# How a pulsed sheath responds to density, ion mass, voltage and electron temperature

## The question

**Lecturer.** A flat wafer faces a PH$_3$ plasma with electron temperature $T_e$ = 3 eV. At $t=0$ the wafer potential steps from zero to $-V_0$, with $V_0$ = 500 V, and the sheath grows toward a steady thickness. Change one thing at a time: double the density, make the ions lighter, double the voltage, double the electron temperature. Does the sheath end up thicker or thinner, does it settle sooner or later, and by what factor?

**Student.** Before I guess a sign, what is held fixed, and what is the sheath allowed to do?

**Lecturer.** Five premises define the model.

1. The geometry is planar, and ions cross the sheath without collisions. There is one species, of charge $e$ and mass $M$, which we take to be PH$_3^+$ with $M$ = 34 amu.
2. The sheath contains no electrons. It has zero thickness before the step, and the electrons leave it at $t=0$, before the ions have moved.
3. At the sheath edge the potential is zero and the density has the same value $n_0$ at all times. We assume $n_0$ = 1 × 10¹⁰ cm$^{-3}$.
4. Ions at the edge drift toward the wafer at the Bohm speed $u_B=\sqrt{T_e/M}$, with $T_e$ expressed as an energy.
5. For $t>0$ the ion current is the Child current for the instantaneous thickness $s$. In Child's law the field and the ion speed are set to zero at the edge, so the drift enters through the supply of ions.

We treat $n_0$, $M$, $V_0$ and $T_e$ as independent: changing one leaves the other three as they were. All the numbers we obtain belong to this model.

## The growth law

**Student.** Once the electrons have left, the bare ions already screen the wafer. Why should the edge move at all?

**Lecturer.** Because those ions are swept to the wafer. Poisson's equation for a uniform charge density $en_0$, with zero field at the edge, gives $V_0=en_0s_0^2/(2\varepsilon_0)$. This fixes the starting thickness $s_0$, and energy conservation fixes the speed $u_0$ of an ion that falls from rest through the sheath:

$$s_0=\sqrt{\frac{2\varepsilon_0V_0}{en_0}},\qquad u_0=\sqrt{\frac{2eV_0}{M}}.\tag{1}$$

From then on the sheath carries the Child current density

$$j=\frac49\,\varepsilon_0\sqrt{\frac{2e}{M}}\,\frac{V_0^{3/2}}{s^2}=\frac29\,en_0u_0\,\frac{s_0^2}{s^2}.\tag{2}$$

The plasma has to supply it. Ions move toward the wafer at $u_B$ while the edge moves away from it at $ds/dt$, so the supply is $en_0(u_B+ds/dt)$. Equating supply and current gives

$$\frac{ds}{dt}=u_B\left(\frac{s_c^2}{s^2}-1\right),\qquad s_c=s_0\sqrt{\frac{2u_0}{9u_B}}.\tag{3}$$

While $s<s_c$ the Child current exceeds the Bohm current $en_0u_B$, and the edge advances to uncover the missing ions. At the steady Child thickness $s_c$ the two currents balance.

**Student.** You are taking for granted that $s_0$ is smaller than $s_c$.

**Lecturer.** That is a condition on the voltage. From (1) and (3), the starting fraction is

$$x_0=\frac{s_0}{s_c}=\left(\frac{81\,T_e}{8\,eV_0}\right)^{1/4}.\tag{4}$$

The sheath grows when $eV_0>81T_e/8$, which at our temperature means $V_0$ above 30.4 V. We stay in that range. Separating variables in (3) gives $u_B\,dt=[s_c^2/(s_c^2-s^2)-1]\,ds$, and integration from $s_0$ gives, for $s_0<s<s_c$,

$$u_Bt=s_c\left[\operatorname{artanh}\frac{s}{s_c}-\operatorname{artanh}\frac{s_0}{s_c}\right]-(s-s_0).\tag{5}$$

With $x=s/s_c$ this becomes

$$t=t_c\,[G(x)-G(x_0)],\qquad t_c=\frac{s_c}{u_B},\qquad G(x)=\operatorname{artanh}x-x.\tag{6}$$

The function $G$ increases on $0<x<1$, because $G'(x)=x^2/(1-x^2)$.

**Student.** It also diverges at $x=1$. The sheath does not reach $s_c$ in any finite time, so what can "settles sooner" mean?

**Lecturer.** It can mean two things. The right side of (3) has slope $-2u_B/s_c$ at $s_c$, so at late times the remaining gap decays as $\exp(-2t/t_c)$. Or we can put a mark at a fraction $f$ of the steady thickness, with $x_0<f<1$, and call the time to reach it the settling time:

$$t_f=t_c\,[G(f)-G(x_0)].\tag{7}$$

We take $f$ = 0.95. Our reference case then has $u_B$ = 2.92 km/s and $u_0$ = 53.3 km/s. The sheath starts at $s_0$ = 2.35 mm and tends to $s_c$ = 4.74 mm, so $x_0$ = 0.496. The times are $t_c$ = 1623 ns and $t_f$ = 1353 ns.

**Student.** Child's law describes a stationary sheath. How much does yours grow while one ion crosses it?

**Lecturer.** In a Child sheath the potential drop grows as $z^{4/3}$ with the distance $z$ from the edge. The ion speed is therefore $u_0(z/s)^{2/3}$, and the transit time is $3s/u_0$. Multiplying by the relative growth rate $(ds/dt)/s$ gives $\frac23x_0^2(x^{-2}-1)$. This is 0.502 at the start and 0.0178 at the mark, so the growth per transit falls by more than a factor of ten on the way. We keep premise 5 over the whole interval.

For the predictions, write both scales in terms of the four parameters:

$$s_c=\frac{\sqrt2}{3}\sqrt{\frac{\varepsilon_0T_e}{e^2n_0}}\left(\frac{2eV_0}{T_e}\right)^{3/4},\qquad t_c=\frac{\sqrt2}{3}\sqrt{\frac{\varepsilon_0M}{e^2n_0}}\left(\frac{2eV_0}{T_e}\right)^{3/4}.\tag{8}$$

A change can act on $t_f$ through the scale $t_c$, through the starting fraction $x_0$, or through both.

## First change: twice the density

**Student.** With twice the density, every layer holds twice as many ions to clear away. Shouldn't the sheath take longer?

**Lecturer.** At a given thickness the edge is indeed slower, since the first form of (2) contains no $n_0$ and the same current now uncovers less depth. But the distance changes too. The Bohm current doubles, so the Child current matches it at half the value of $s^2$. The steady sheath is thinner by a factor $\sqrt2$, and by (1) the starting sheath is thinner by the same factor.

**Student.** Then a slower edge competes with a shorter path, and I still have no sign.

**Lecturer.** Compare the two sheaths at equal fraction $x$. There the speed is $u_B(x^{-2}-1)$, which contains no density. Both start at the same $x_0$, so they run through the same speeds, and the denser plasma does it over a path shorter by $\sqrt2$. It settles sooner by that factor.

Equations (7) and (8) agree: the bracket is unchanged, and $s_c$ and $t_c$ both scale as $n_0^{-1/2}$. The steady thickness drops to 3.35 mm and the settling time to 957 ns.

## Second change: lighter ions

**Lecturer.** Return to the reference case and replace every ion by H$_2^+$, of mass 2 amu.

**Student.** Lighter ions raise the Child current at every thickness. Doesn't the sheath have to grow further before that current falls to the Bohm value?

**Lecturer.** The Bohm value rises as well. Both currents are proportional to $M^{-1/2}$, so they balance at the same thickness as before. The starting thickness comes from electrostatics and contains no mass either. The path is thus the same, while the edge speed at each point on it is multiplied by the common factor of the two currents. Lighter ions give the same sheath sooner.

In (8), $s_c$ is independent of $M$ and $t_c\propto M^{1/2}$. The steady thickness stays at 4.74 mm, and the settling time is multiplied by 0.243, to 328 ns. The steady current density rises from 4.67 to 19.3 A/m$^2$.

## Third change: twice the voltage

**Student.** Here the reasoning looks safe. A higher voltage raises the Child current and leaves the Bohm current alone, so the edge is faster at every thickness. How could it fail to settle sooner?

**Lecturer.** Your statement about the speed is right, but the mark moves. The Child current goes as $V_0^{3/2}/s^2$ and must fall to the same Bohm current, so $s_c\propto V_0^{3/4}$. Now compare at equal $x$ again. The speed $u_B(x^{-2}-1)$ is unchanged, while every interval of $x$ is a longer distance by $2^{3/4}$. That alone lengthens the time by $2^{3/4}$ = 1.68.

**Student.** But the sheath also starts thicker. Doesn't that give it a head start?

**Lecturer.** In millimetres it does. As a fraction of the goal it starts further behind, because $s_0$ grows as $V_0^{1/2}$ and $s_c$ as $V_0^{3/4}$. It has an extra interval of $x$ to cover, so I predict a factor larger than $2^{3/4}$.

For the size of a small change, differentiate (7), using $t_c\propto V_0^{3/4}$ and $x_0\propto V_0^{-1/4}$:

$$\gamma=\frac{\partial\ln t_f}{\partial\ln V_0}=\frac34+\frac{x_0^3}{4(1-x_0^2)\,[G(f)-G(x_0)]}.\tag{9}$$

The second term is positive, and in the reference case $\gamma$ = 0.799. That term increases with $x_0$, since its numerator rises and both factors in its denominator fall. Raising the voltage lowers $x_0$ and with it $\gamma$. The factor for a doubling must therefore lie between $2^{3/4}$ and $2^\gamma$ = 1.74.

**Student.** At twice the voltage I get $s_c$ = 7.96 mm and $x_0$ = 0.417. Equation (7) gives $t_f$ = 2333 ns, a factor of 1.72, inside your bounds. Then where has my faster edge gone?

**Lecturer.** It shows when the mark is a fixed distance. The old mark lies at 4.50 mm. Put that thickness into (5) at the doubled voltage, and the edge passes it after 131 ns instead of 1353 ns. A higher voltage brings the edge to a given distance sooner and to a given fraction of its steady thickness later.

## Fourth change: twice the electron temperature

**Student.** Hotter electrons raise the Bohm speed, and $u_B$ multiplies the whole right side of (3). Doesn't the edge speed up?

**Lecturer.** The temperature is also inside $s_c$. Multiply out:

$$\frac{ds}{dt}=\frac29\,u_0\frac{s_0^2}{s^2}-u_B.\tag{10}$$

The first term contains no $T_e$. The drift now delivers more of the Child current, the edge has fewer ions to uncover, and it is slower at every thickness. Its initial speed drops from 8.92 to 7.71 km/s. It also comes to rest earlier in its path, since the larger Bohm current is matched at a smaller thickness: $s_c\propto T_e^{-1/4}$.

**Student.** Let me compare at equal $x$, then. The speed $u_B(x^{-2}-1)$ is larger by $\sqrt2$, and each interval of $x$ is shorter by $2^{1/4}$. Together they multiply the time by $2^{-3/4}$. With $s_0$ fixed and $s_c$ smaller, the sheath also starts at a larger fraction. So it settles sooner, by more than that factor accounts for.

**Lecturer.** Yes. In (4) and in $t_c$, voltage and temperature enter through the ratio $eV_0/T_e$, so $\partial\ln t_f/\partial\ln T_e=-\gamma$. This time $x_0$ rises during the change, and $\gamma$ rises with it. The factor for a doubling must be below the value $2^{-\gamma}$ = 0.575 formed with the reference exponent.

The calculation gives $s_c$ = 3.98 mm, $x_0$ = 0.590 and $t_f$ = 766 ns. The factor is 0.566.

**Student.** And a fixed distance should reverse the sign again.

**Lecturer.** It does. The new mark lies at 3.78 mm. The reference sheath passes that distance after 403 ns, ahead of the hotter one at 766 ns. The hotter sheath does not reach the old mark at all, because that mark lies beyond its steady thickness. The old mark goes out of reach when $s_c$ has shrunk by the factor $f$, which happens at $T_e/f^4$ = 3.68 eV.

**Student.** If the ratio is what counts, doubling voltage and temperature together should leave the timing alone.

**Lecturer.** Both $x_0$ and $t_c$ are then unchanged, and so is the whole curve $x(t)$. The sheath is thicker by $\sqrt2$ at every instant and tends to 6.70 mm, with the same settling time as before.

Compare the reference sheath ($V_0$ = 500 V, $T_e$ = 3 eV, PH$_3^+$ ions) with each changed one by plotting $s(t)$ from (5) on a logarithmic time axis, with the parameters not named in a label held at their reference values. Lighter ions reach the same thickness sooner, while the denser and the hotter plasma level off earlier and below the old mark at 4.50 mm. At twice the voltage alone the edge passes that mark after only 131 ns, yet this sheath is the last to settle.

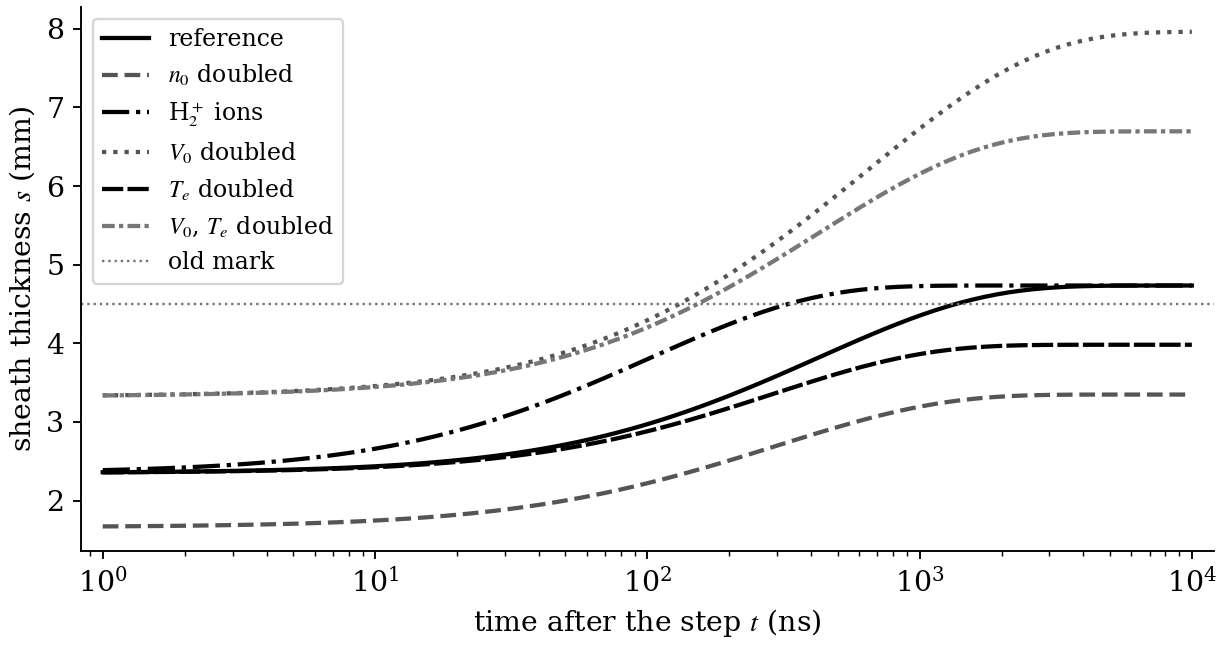

## The ions drawn in one pulse

**Student.** The steady current $en_0u_B$ contains no voltage. Does doubling the voltage change the number of ions drawn from the plasma at all?

**Lecturer.** Define the intake $N$ as the number of ions per unit area that cross the sheath edge during a pulse of length $t_p$. The current is $j=en_0(u_B+ds/dt)$, which by (3) equals $en_0u_B/x^2$. Integrating each form gives

$$N=n_0\,[u_Bt_p+s(t_p)-s_0]=n_0u_B\int_0^{t_p}\frac{dt}{x(t)^2}.\tag{11}$$

The term $n_0u_Bt_p$ counts ions brought by the drift, and the rest counts ions uncovered by the moving edge. Take $t_p$ = 2000 ns. Solving (5) for the thickness gives $s(t_p)$ = 4.63 mm in the reference case. Then $N$ = 8.12 × 10⁹ cm$^{-2}$, of which the moving edge contributes 28.1 percent.

At twice the voltage the sheath starts at a smaller fraction and reaches every larger fraction later. So $x$ is smaller at each instant, the integrand in (11) is larger, and $N$ rises. The factor is 1.23. For long pulses the gain tends to $n_0$ times the increase in $s_c-s_0$, a constant, while the drift term keeps growing. The factor then tends to one, as your steady current suggests.

**Student.** For the temperature, the two contributions pull in opposite directions. The drift brings more ions and the edge uncovers fewer. Can you get the sign without numbers?

**Lecturer.** Use (2). The hotter sheath starts at the same $s_0$ and by (10) is slower at every thickness, so it is thinner at every later instant. At the same voltage and mass, a thinner sheath carries more current. The intake rises for any pulse length, and since the edge contribution falls, it rises by less than the factor $\sqrt2$ of the drift term. For our pulse the factor is 1.22.

**Student.** Surely the intake is at least proportional to the density? It stands in front of (11).

**Lecturer.** The denser plasma also ends its high-current stage sooner. With $\theta=t/t_c$, equation (11) reads

$$N=n_0s_c\int_0^{t_p/t_c}\frac{d\theta}{x(\theta)^2},$$

where $x(\theta)$ is fixed by $x_0$ and so contains neither density nor mass. The prefactor scales as $n_0^{1/2}$ and the upper limit as $n_0^{1/2}M^{-1/2}$. Differentiation gives

$$\frac{\partial\ln N}{\partial\ln n_0}=\frac{1+\eta}{2},\qquad\frac{\partial\ln N}{\partial\ln M}=-\frac{\eta}{2},\qquad\eta=\frac{t_p\,j(t_p)}{eN}.\tag{12}$$

Here $\eta$ is the final current divided by the mean current. The current falls throughout the pulse, so $0<\eta<1$; the reference value is 0.751. Doubling the density must multiply $N$ by a factor between $\sqrt2$ and 2, and the calculation gives 1.85. The lighter ions must raise $N$ by less than the factor 4.12 of the steady current, and the calculation gives 3.26.

## The responses side by side

**Lecturer.** Each entry is the new value divided by the reference value.

| Change | Steady thickness $s_c$ | Settling time $t_f$ | Intake $N$ |
|---|---|---|---|
| Density doubled | 0.707 | 0.707 | 1.85 |
| H$_2^+$ in place of PH$_3^+$ | 1 | 0.243 | 3.26 |
| Voltage doubled | 1.68 | 1.72 | 1.23 |
| Electron temperature doubled | 0.841 | 0.566 | 1.22 |
| Voltage and temperature doubled | 1.41 | 1 | 1.41 |

**Student.** Voltage and density push thickness and time in opposite directions. Can I double the voltage and then undo both effects by raising the density?

**Lecturer.** You can undo either one. Multiplying the density by $2^{3/2}$ restores $s_c$, and with it $t_c=s_c/u_B$. It does not restore $x_0$, because (4) contains no density. The bracket in (7) remains larger, and the settling time is 1.025 times the reference value.

To restore $t_f$ instead, multiply the density by the square of the factor by which the voltage lengthened it, which is 2.97. The steady sheath is then thinner than the reference sheath, at 0.975 times its thickness. With $u_B$ and $f$ fixed, (7) makes the ratio $t_f/s_c$ a strictly decreasing function of $x_0$, so no choice of density restores both.